# Full and fractional revivals of the alignment of a linear rotor

## Premises and conventions

1. The molecule is a rigid linear rotor with states $|J,M\rangle=Y_{JM}(\theta,\varphi)$ and energies $E_J=BJ(J+1)$. Here $B$ is an energy and $\tilde B=B/(hc)$ is the corresponding wavenumber. The rotation is not coupled to vibration, to electron spin or to other molecules.

2. Before the pulse the ensemble is thermal at temperature $\Theta$. Its density operator $\rho_{\rm th}$ is diagonal, with populations
$$p_J=\frac{g_J}{Q}\,e^{-\sigma J(J+1)},\qquad Q=\sum_J g_J(2J+1)\,e^{-\sigma J(J+1)},\qquad \sigma=\frac{B}{k_B\Theta}.$$
The nuclear-spin weight $g_J$ equals $g_e$ for even $J$ and $g_o$ for odd $J$.

3. A non-resonant pulse, linearly polarised along the axis $\theta=0$, acts through the potential $V(t)=-u(t)\cos^2\theta$ with $u\ge0$. It does not act on the nuclear spins, and it ends at $t=0$.

4. In Steps 5 and 6 and in the illustration, the pulse is a sudden, weak kick: rotation during the pulse is omitted, and the strength $P=\hbar^{-1}\int u\,dt$ is kept to first order.

The quantity sought is the alignment $\langle\cos^2\theta\rangle(t)$ for $t\ge0$. Steps 1 to 4 use premises 1 to 3, so they hold for any strength and shape of the pulse.

## Step 1. Matrix elements of $\cos^2\theta$

The recurrence relation of the spherical harmonics is
$$\cos\theta\,|J,M\rangle=a_{J,M}|J+1,M\rangle+a_{J-1,M}|J-1,M\rangle,\qquad a_{J,M}=\sqrt{\frac{(J+1)^2-M^2}{(2J+1)(2J+3)}}.$$
Applying it twice shows that $\cos^2\theta$ conserves $M$ and changes $J$ by $0$ or $\pm2$. The off-diagonal elements are real:
$$C_{JM}=\langle J+2,M|\cos^2\theta|J,M\rangle=a_{J,M}\,a_{J+1,M}.\tag{1}$$
The potential $V$ obeys the same selection rule. The pulse therefore does not mix even with odd $J$, and the two classes evolve as separate ensembles.

## Step 2. The beat frequencies

After the pulse the rotor is free, and the elements of the density operator evolve as
$$\rho_{J'M,JM}(t)=\rho_{J'M,JM}(0)\,e^{-i(E_{J'}-E_J)t/\hbar}.$$
In the trace $\langle\cos^2\theta\rangle={\rm Tr}(\rho\cos^2\theta)$, the terms with $J'=J$ add up to a constant $\bar C$. By Step 1 the remaining terms have $J'=J\pm2$, and they form complex-conjugate pairs because $\rho$ is Hermitian. Hence
$$\langle\cos^2\theta\rangle(t)=\bar C+f(t),\qquad f={\rm Re}\,Z,\qquad Z(t)=\sum_{J\ge0}A_J\,e^{-i\omega_Jt},\tag{2}$$
with amplitudes
$$A_J=2\sum_{M=-J}^{J}C_{JM}\,\rho_{J+2\,M,\,JM}(0)\tag{3}$$
and angular frequencies
$$\omega_J=\frac{B}{\hbar}\left[(J+2)(J+3)-J(J+1)\right]=\frac{B}{\hbar}(4J+6).$$
The modulus $|Z|$ bounds $|f|$ and is called the envelope. For negative arguments, $Z$ and $f$ mean the continuation of the sum (2).

## Step 3. Full and half revivals

Define
$$T=\frac{\pi\hbar}{B}=\frac{1}{2c\tilde B},\qquad\text{so that}\qquad \omega_J=\frac{2\pi}{T}\,(2J+3).\tag{4}$$
Every beat is an odd harmonic of $1/T$. A delay $T$ multiplies each term of $Z$ by $e^{-2\pi i(2J+3)}=1$, and a delay $T/2$ multiplies it by $e^{-i\pi(2J+3)}=-1$. Taking real parts gives
$$\boxed{f(t+T)=f(t),\qquad f(t+T/2)=-f(t).}\tag{5}$$
The signal recurs after $T$ (full revival). After $T/2$ it recurs mirrored about $\bar C$ (half revival).

Suppose that $A_J$ and $A_{J+2}$ are both non-zero for some $J$. Any period $T'$ must then make both $(2J+3)T'/T$ and $(2J+7)T'/T$ integers. The numbers $2J+3$ and $2J+7$ are odd and differ by 4, so they are coprime, and $T'/T$ is an integer. Under this condition $T$ is the shortest period.

## Step 4. The quarter revival

A delay $T/4$ multiplies term $J$ by
$$e^{-i\pi(2J+3)/2}=e^{-i\pi J}\,e^{-3\pi i/2}=i\,(-1)^J.$$
Even and odd $J$ thus acquire opposite signs, together with a common phase shift of $\pi/2$.

Since the two classes evolve separately and linearly, each contributes in proportion to its weight. Write $Z=g_eZ_e+g_oZ_o$, where $Z_e$ and $Z_o$ are the even and odd parts of (2) with the factor $g_J$ taken out. Then
$$Z(t+T/4)=i\left[g_eZ_e(t)-g_oZ_o(t)\right].\tag{6}$$
Introduce
$$\bar g=\frac{g_e+g_o}{2},\qquad \gamma=\frac{g_e-g_o}{g_e+g_o},\qquad S=Z_e+Z_o,\qquad D=Z_e-Z_o.$$
Because $g_e=\bar g(1+\gamma)$ and $g_o=\bar g(1-\gamma)$, we have $Z(t)=\bar g\,(S+\gamma D)$ and $Z(t+T/4)=i\bar g\,(\gamma S+D)$. Eliminating $S$ gives
$$Z(t+T/4)=i\gamma\,Z(t)+i\bar g\,(1-\gamma^2)\,D(t).\tag{7}$$

If one parity is absent, then $\gamma=\pm1$ and the last term vanishes. The envelope then repeats every $T/4$, and
$$f(t+T/4)=-\gamma\,{\rm Im}\,Z(t)\qquad(\gamma=\pm1).\tag{8}$$
If both parities are present, the quarter revival is a copy scaled by $|\gamma|$ to the extent that $D$ is small. Bounding $D$ requires the amplitudes $A_J$.

## Step 5. Amplitudes after a weak kick

By premise 4 the pulse acts as $U=\exp(iP\cos^2\theta)$. To first order,
$$\rho(0)=U\rho_{\rm th}U^\dagger=\rho_{\rm th}+iP\,[\cos^2\theta,\rho_{\rm th}].$$
The commutator has no diagonal elements, since $\rho_{\rm th}$ is diagonal. The constant $\bar C$ therefore keeps its thermal value, which is $1/3$ because $\sum_M|Y_{JM}|^2$ is isotropic. The coherences are
$$\rho_{J+2\,M,\,JM}(0)=iP\,C_{JM}\,(p_J-p_{J+2}),$$
so (3) requires $\sum_MC_{JM}^2$. The power sums
$$\sum_M M^2=\frac{J(J+1)(2J+1)}{3},\qquad \sum_M M^4=\frac{J(J+1)(2J+1)(3J^2+3J-1)}{15}$$
give
$$\sum_M\left[(J+1)^2-M^2\right]\left[(J+2)^2-M^2\right]=\frac{2}{15}(J+1)(J+2)(2J+1)(2J+3)(2J+5).$$
By (1), this is to be divided by $(2J+1)(2J+3)^2(2J+5)$. The result is $A_J=ib_J$, with
$$b_J=\frac{4P}{15}\,\frac{(J+1)(J+2)}{2J+3}\,(p_J-p_{J+2}),\qquad f(t)=\sum_Jb_J\sin\omega_Jt.\tag{9}$$
Levels $J$ and $J+2$ share the same weight $g_J$, so $b_J\ge0$. The envelope consequently has its greatest value, $\sum_Jb_J$, at $t=0$.

Now set $x=J+3/2$. Then $J(J+1)=(x-1)^2-\tfrac14$, $(J+2)(J+3)=(x+1)^2-\tfrac14$ and $(J+1)(J+2)=x^2-\tfrac14$. Equation (9) becomes $b_J=g_JKw_J$, where $w_J=w(J+3/2)$ and
$$K=\frac{4P}{15Q}\,e^{-3\sigma/4},\qquad w(x)=\frac{x^2-\tfrac14}{x}\,e^{-\sigma x^2}\sinh2\sigma x.\tag{10}$$
Even and odd $J$ sample the same smooth positive function $w$ at alternate points.

## Step 6. Relative amplitude of the quarter revival

Define
$$W=\sum_Jw_J,\qquad \eta=\frac1W\sum_J(-1)^Jw_J,$$
where both sums run over all $J\ge0$, so that $|\eta|<1$. Then $S(0)=iKW$ and $D(0)=iKW\eta$, and Step 4 gives
$$Z(0)=i\bar gKW(1+\gamma\eta),\qquad Z(T/4)=-\bar gKW(\gamma+\eta).$$
The relative amplitude, defined as the ratio of the envelopes at these two times, is
$$r=\frac{|Z(T/4)|}{|Z(0)|}=\frac{|\gamma+\eta|}{1+\gamma\eta}.\tag{11}$$

**Bound on $D$.** For $x>1/2$,
$$\frac{d^2\ln w}{dx^2}=\frac1{x^2}-\frac1{(x-\frac12)^2}-\frac1{(x+\frac12)^2}-2\sigma-\frac{4\sigma^2}{\sinh^22\sigma x}<0,$$
because the second term outweighs the first. Thus $w$ rises from zero at $x=1/2$ to a single maximum $w_{\max}$ and then falls to zero. With $w_{-1}=0$ it follows that $\sum_J|w_J-w_{J-1}|\le2w_{\max}$.

Put $z=-e^{-4\pi it/T}$. By (4), $|D(t)|=K\left|\sum_Jw_Jz^J\right|$. Summation by parts gives
$$(1-z)\sum_Jw_Jz^J=\sum_J(w_J-w_{J-1})\,z^J,$$
and $|1-z|=2|\cos(2\pi t/T)|$. For $|t|<T/4$, therefore,
$$|D(t)|\le\frac{KW\varepsilon}{\cos(2\pi t/T)},\qquad \varepsilon=\frac{w_{\max}}{W}.$$
At $t=0$ this reads $|\eta|\le\varepsilon$. Insert the bound into (7) and use $(1-\gamma^2)/(1+\gamma\eta)\le1+|\gamma|\le2$:
$$\frac{|Z(t+T/4)-i\gamma Z(t)|}{|Z(0)|}\le\frac{2\varepsilon}{\cos(2\pi t/T)}.\tag{12}$$

**High temperature.** Let $\sigma\to0$ at fixed $y=x\sqrt\sigma$. Then $w\to2y^2e^{-y^2}$, whose maximum is $2/e$. The sum $W$ becomes a Riemann sum:
$$\sqrt\sigma\,W\to\int_0^\infty2y^2e^{-y^2}dy=\frac{\sqrt\pi}{2}.$$
Hence $\varepsilon\simeq(4/e)\sqrt{\sigma/\pi}$, which tends to zero, and (11) yields
$$\boxed{r\to\frac{|g_e-g_o|}{g_e+g_o}\qquad(k_B\Theta\gg B).}\tag{13}$$
In this limit the quarter revival disappears for equal weights. For unequal weights, (12) gives its shape:
$$f(T/4+t)\simeq-\gamma\sum_Jb_J\cos\omega_Jt.$$
This is even in $t$, whereas the full and half revivals, $\pm\sum_Jb_J\sin\omega_Jt$, are odd about their centres. At $T/4$ there is a peak if odd $J$ has the greater weight and a dip if even $J$ has. By (5) the sign is reversed at $3T/4$.

**Low temperature.** As $\sigma\to\infty$, the term $J=0$ dominates $W$, so $\eta\to1$ and (11) gives $r\to1$ whatever the weights. The temperature condition in (13) is therefore needed when both parities are present. When one parity is absent, (11) gives $r=1$ at every temperature.

## Numerical illustration: $^{16}{\rm O}_2$ with odd $N$ only

Model the molecule as the rotor of premise 1, with the rotational quantum number $N$ in the role of $J$ and with electron spin left out. The given data are $g_e=0$, $g_o=1$ and $T$ = 11.6 ps. Take an assumed temperature of 300 K and an assumed kick strength $P$ = 0.2. The signal values below belong to this model, to first order in $P$.

From (4), $\tilde B=1/(2cT)$ = 1.44 cm⁻¹. The beats for $N=1,3,5,\dots$ are the harmonics $5,9,13,\dots$ of $1/T$. They start at 0.431 THz and are spaced by 0.345 THz. Since 5 and 9 are coprime, $T$ is the shortest period.

Here $\gamma=-1$, so (8) and (9) give
$$f(T/4+t)=\sum_{N\ \rm odd}b_N\cos\omega_Nt,\qquad r=1.$$
The temperature corresponds to $\sigma$ = 0.00690. Summing over odd $N$ up to 79 gives $Q$ = 72.7 and $\sum_Nb_N$ = 0.00391. The first maximum of $f$ after the kick, found from $\sum_Nb_N\omega_N\cos\omega_N\tau=0$, lies at $\tau$ = 91 fs. Evaluating (9) at the revivals gives:

| Time | $t$ (ps) | $f(t)$ | Feature |
|---|---|---|---|
| $\tau$ | 0.09 | 0.00324 | prompt alignment |
| $T/4$ | 2.90 | 0.00391 | quarter revival, peak |
| $T/2-\tau$ | 5.71 | 0.00324 | half revival, peak |
| $T/2+\tau$ | 5.89 | −0.00324 | half revival, dip |
| $3T/4$ | 8.70 | −0.00391 | three-quarter revival, dip |
| $T-\tau$ | 11.51 | −0.00324 | full revival, dip |
| $T+\tau$ | 11.69 | 0.00324 | full revival, peak |

Entries separated by $T/2$ are equal and opposite, as (5) requires. The envelope has the same height at every multiple of $T/4$. At $T/2$ and $T$ the signal passes through zero at the centre of the envelope, while at $T/4$ it reaches the envelope's maximum. The quarter-revival peak of $f$ is therefore higher than the full-revival peak, by a factor of 1.21. The model's greatest alignment, $\langle\cos^2\theta\rangle=\tfrac13+\sum_Nb_N$ = 0.3372, is first reached at $T/4$ = 2.90 ps.

The central peak of the quarter revival touches the envelope's maximum $\sum_Nb_N$, whereas the full revival crosses zero at its centre and reaches a lower peak a time $\tau$ later. The figure shows both signals, one even and one odd in the time $t$ from the centre, for odd $N$ only at $\Theta$ = 300 K and $P$ = 0.2. By (5), the three-quarter and half revivals are the same two curves with the sign reversed.

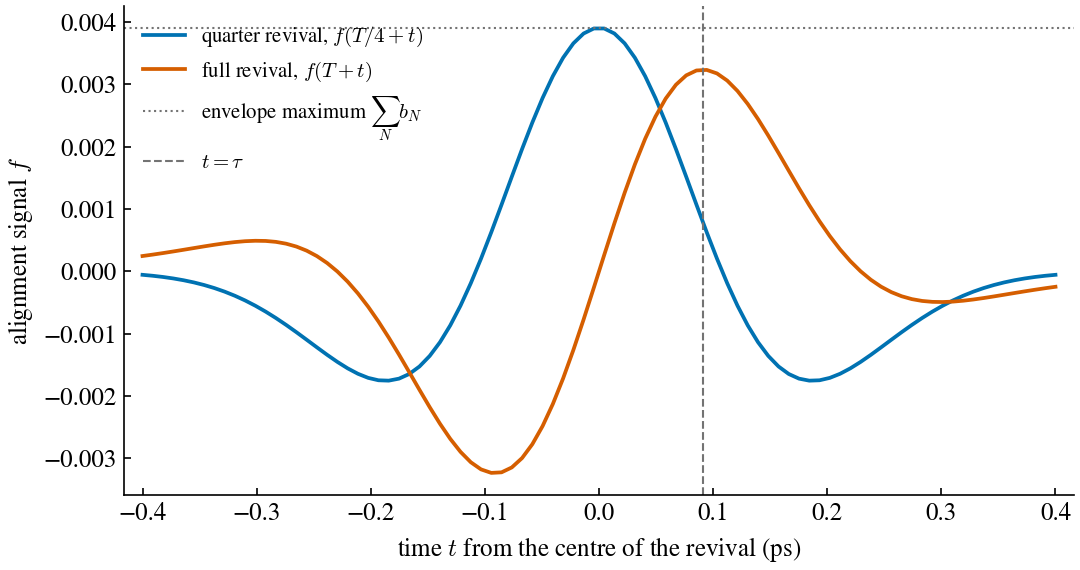

